# Self-limiting bottom facet of a pyramidal recess

A flat facet at the bottom of a recess widens when it rises faster than the sidewalls and narrows when it rises more slowly. Capillarity feeds the facet at a rate proportional to $1/w^3$, where $w$ is its width. The two effects together give

$$\frac{dw}{dt}=\frac{2}{\tan\theta}\left(r_b+\frac{C}{w^3}-\frac{r_s}{\cos\theta}\right),\qquad w^*=\left[\frac{C}{r_s/\cos\theta-r_b}\right]^{1/3},$$

with a stable width $w^*$ if $r_s/\cos\theta>r_b$. Both the law and the constant $C$ are derived below for a recess with three equivalent sidewalls.

## Conventions and premises

The $z$ axis points out of the crystal along the axis of the recess. The bottom facet is horizontal, and each sidewall makes the angle $\theta$ with it, $0<\theta<90^\circ$. The facet is an equilateral triangle of inradius $\rho$. **Its width is defined as $w=2\rho$**, the diameter of the inscribed circle; its edge length is then $\sqrt3\,w$.

1. The vapour alone gives the bottom facet the vertical rate $r_b$ and each sidewall the normal rate $r_s$. Both are uniform and constant.
2. All facets stay planar. The sidewalls extend upwards without bound.
3. The excess free energy is surface energy alone, with energies per area $\gamma_b$ (bottom) and $\gamma_s$ (sidewall), and $\Gamma=\gamma_s/\cos\theta-\gamma_b>0$.
4. Group-III atoms limit growth and count as one species, with crystal volume $\Omega$ per group-III atom. Group V is in excess at a fixed chemical potential.
5. Group-III adatoms on the bottom facet have areal density $n$ and diffusivity $D$. They are in local equilibrium with the crystal, and their stored number is quasi-steady.
6. Diffusion on the sidewalls is so fast that the chemical potential there is uniform. It equals $\mu_0$, the value for a crystal without surface terms.

By premises 2 and 6, the finite current drawn from the sidewalls is spread over an unbounded area, so it leaves $r_s$ unchanged.

## Step 1: geometry

Put the origin at the point where the three sidewall planes meet at $t=0$. In the vertical section through the axis and perpendicular to one edge of the facet, that sidewall has the unit normal $(-\sin\theta,\cos\theta)$. After a time $t$ it has moved by $r_st$ along this normal:

$$-x\sin\theta+z\cos\theta=r_st .$$

The bottom facet, at height $z_b$, meets it at $x=\rho=w/2$. Division by $\cos\theta$ gives

$$\frac{w}{2}\tan\theta=z_b-\frac{r_s}{\cos\theta}\,t. \tag{1}$$

Let the total vertical rate of the bottom be $dz_b/dt=r_b+\Delta r$, where $\Delta r$ is the capillary supply. Differentiating (1),

$$\frac{dw}{dt}=\frac{2}{\tan\theta}\left(r_b+\Delta r-\frac{r_s}{\cos\theta}\right). \tag{2}$$

## Step 2: mean chemical potential of the facet

Raise the bottom by $\delta z$ with the sidewalls fixed. The inradius grows by $\delta\rho=\delta z/\tan\theta$. The triangle has area $A=3\sqrt3\,\rho^2$, so

$$\delta A=6\sqrt3\,\rho\,\delta\rho=\frac{2A}{\rho}\,\frac{\delta z}{\tan\theta}=\frac{4A}{w}\,\frac{\delta z}{\tan\theta}.$$

The sidewall area that gets buried has the horizontal projection $\delta A$, hence the true area $\delta A/\cos\theta$. The surface energy changes by

$$\delta E=\left(\gamma_b-\frac{\gamma_s}{\cos\theta}\right)\delta A=-\Gamma\,\delta A .$$

The new layer takes $\delta z/\Omega$ atoms per area, each from adatoms at the local potential $\mu$. In local equilibrium this transfer costs no free energy, so the free energy given up by the adatoms equals that gained by the crystal:

$$\frac{\delta z}{\Omega}\int_A\mu\,dA=\frac{A\,\delta z}{\Omega}\,\mu_0+\delta E .$$

With $\bar\mu$ the mean of $\mu$ over the facet, this becomes

$$\mu_0-\bar\mu=\frac{4\,\Omega\,\Gamma}{w\tan\theta}. \tag{3}$$

The mean potential of the facet lies below that of the sidewalls, by an amount proportional to $1/w$.

## Step 3: diffusion across the facet

The adatom current per length is $\mathbf j=-M\nabla\mu$ with $M=nD/(k_BT)$. Because the facet stays planar and $r_b$ is uniform, $\Delta r$ must be uniform too. Conservation of atoms gives $\Delta r/\Omega=-\nabla\cdot\mathbf j$, or

$$\nabla^2\mu=\frac{\Delta r}{\Omega M},\qquad \mu=\mu_0\ \text{on the edges}. \tag{4}$$

Write $\mu=\mu_0-\dfrac{\Delta r}{\Omega M}\,u$. Then $\nabla^2u=-1$ inside the triangle and $u=0$ on its edges.

Let $d_1,d_2,d_3$ be the distances of a point from the three edges. Their sum is the height of the triangle, $3\rho$. Each $d_i$ is linear in position, and the gradients are unit vectors at $120^\circ$ to each other, so $\nabla d_i\cdot\nabla d_j=-\tfrac12$ for $i\neq j$. Therefore

$$\nabla^2(d_1d_2d_3)=2\left(-\tfrac12\right)(d_1+d_2+d_3)=-3\rho ,$$

and the solution is

$$u=\frac{d_1d_2d_3}{3\rho}.$$

It vanishes on every edge, and the solution of this boundary-value problem is unique.

For the mean, set $\lambda_i=d_i/(3\rho)$. These are barycentric coordinates with $\lambda_1+\lambda_2+\lambda_3=1$, and the mean of their product over a triangle is $2!/5!=1/60$. Hence

$$\bar u=\frac{(3\rho)^3}{60\cdot3\rho}=\frac{3\rho^2}{20}=\frac{3w^2}{80}. \tag{5}$$

## Step 4: the capillary supply

The mean of $\mu_0-\mu$ is $\Delta r\,\bar u/(\Omega M)$. Equating it to (3) gives

$$\frac{\Delta r}{\Omega M}\,\frac{3w^2}{80}=\frac{4\,\Omega\,\Gamma}{w\tan\theta},$$

and therefore

$$\Delta r=\frac{C}{w^3},\qquad C=\frac{320}{3}\,\frac{\Omega^2\,nD\,\Gamma}{k_BT\tan\theta}. \tag{6}$$

One power of $1/w$ comes from the potential difference and two from diffusion across the facet. Inserting (6) into (2) gives the evolution law stated at the top.

## Step 5: stable width

Define $v=r_s/\cos\theta-r_b$, the vertical rate by which the sidewalls outrun the bottom when capillarity is left out. Then

$$\frac{dw}{dt}=\frac{2}{\tan\theta}\left(\frac{C}{w^3}-v\right). \tag{7}$$

- **If $v\le0$**, the right side is positive for every $w>0$. The facet keeps widening, and there is no stationary width.
- **If $v>0$**, the right side vanishes at the single positive width $w^*=(C/v)^{1/3}$. It is positive for $w<w^*$ and negative for $w>w^*$, so every positive starting width moves towards $w^*$.

Near $w^*$, the derivative of the right side of (7) is

$$-\frac{6C}{w^{*4}\tan\theta}=-\frac{6v}{w^*\tan\theta}.$$

Small deviations thus decay as $e^{-t/\tau}$ with

$$\tau=\frac{w^*\tan\theta}{6v}. \tag{8}$$

## Step 6: approach to the stable width

With $y=w/w^*$ and $t_0=w^*\tan\theta/(2v)=3\tau$, equation (7) becomes

$$t_0\frac{dy}{dt}=\frac{1}{y^3}-1,\qquad\text{so}\qquad \frac{dt}{t_0}=\frac{y^3}{1-y^3}\,dy .$$

For $0<y<1$, partial fractions give

$$\frac{t}{t_0}=G(y)-G(y_0), \tag{9}$$

$$G(y)=-y-\tfrac13\ln(1-y)+\tfrac16\ln(1+y+y^2)+\tfrac1{\sqrt3}\arctan\frac{2y+1}{\sqrt3},$$

where $y_0$ is the value at $t=0$. Since $G\to\infty$ as $y\to1$, the width approaches $w^*$ without reaching it in a finite time.

## Numerical illustration: an InGaAs dot at the tip

Take a recess in a (111)B surface with three {111}A sidewalls. The normals $(\bar1\bar1\bar1)$ and $(\bar1\bar11)$ give $\cos\theta=1/3$, hence $\tan\theta=2\sqrt2$.

A GaAs-like barrier is grown first, then an InGaAs dot for 10 s, both at 900 K. This is a model system: apart from temperature and dot growth time, all inputs in the table are assumed. Barrier and dot differ in $nD$ alone.

| Assumed parameter | Value |
|---|---|
| $\Omega$ | 0.045 nm³ |
| $\gamma_b=\gamma_s$ | 0.8 J/m² |
| $r_b$ | 0.1 nm/s |
| $r_s$ | 0.1 nm/s |
| $nD$, barrier | 200 s⁻¹ |
| $nD$, InGaAs | 400 s⁻¹ |

**Rates.** The sidewalls rise vertically at $r_s/\cos\theta=$ 0.300 nm/s. This exceeds $r_b$ by $v=$ 0.200 nm/s, so a stable width exists.

**Barrier.** With $\Gamma=$ 1.60 J/m², equation (6) gives $C=$ 1970 nm⁴/s. The stable width is

$$w_b^*=21.4\ \text{nm},$$

with a relaxation time $\tau=$ 50.5 s. During one such time the sidewalls rise by 15.1 nm. The barrier is taken as grown until its width equals $w_b^*$ to the figures shown.

**Dot.** For InGaAs, $C=$ 3930 nm⁴/s and the stable width is $w_d^*=$ 27.0 nm. The dot starts at $w_b^*$, so $y_0=w_b^*/w_d^*=$ 0.794. Solving (9) for $t=$ 10 s gives $y=$ 0.838, and the top of the dot has the width

$$w_1=22.6\ \text{nm}.$$

The dot height follows from (1), applied at the start and end of the dot:

$$h=\frac{r_s}{\cos\theta}\,t+\frac{w_1-w_b^*}{2}\tan\theta=4.67\ \text{nm}.$$

In this model the barrier sets the dot's base width, 21.4 nm. The top is wider than the base but narrower than the InGaAs stable width, because growth stops before the facet has relaxed. The triangular base has edges of length $\sqrt3\,w_b^*=$ 37.1 nm.

The vertical rate of the bottom facet, $r_b+C/w^3$, is compared here with that of the sidewalls, $r_s/\cos\theta$, as a function of width for the barrier and for InGaAs, at 900 K with $r_b=r_s=$ 0.1 nm/s. Each curve crosses the sidewall rate at the stable width of its material. At $w_b^*$ the InGaAs facet still rises faster than the sidewalls, at 0.500 nm/s against 0.300 nm/s, so the facet widens when dot growth begins.

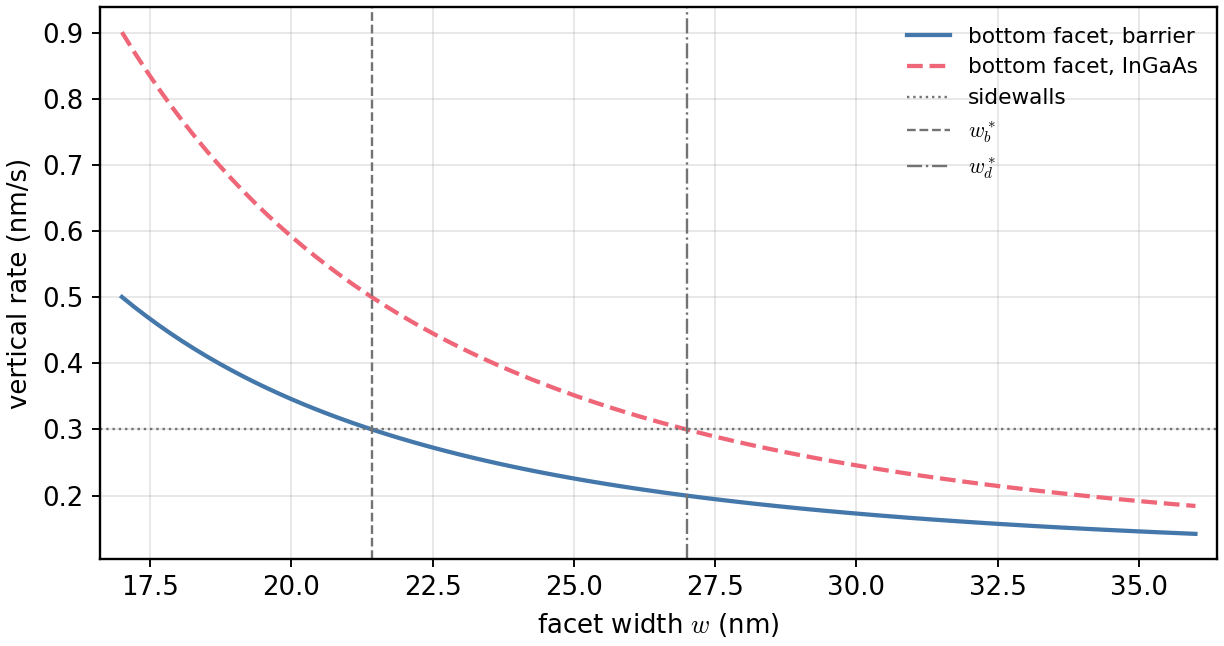

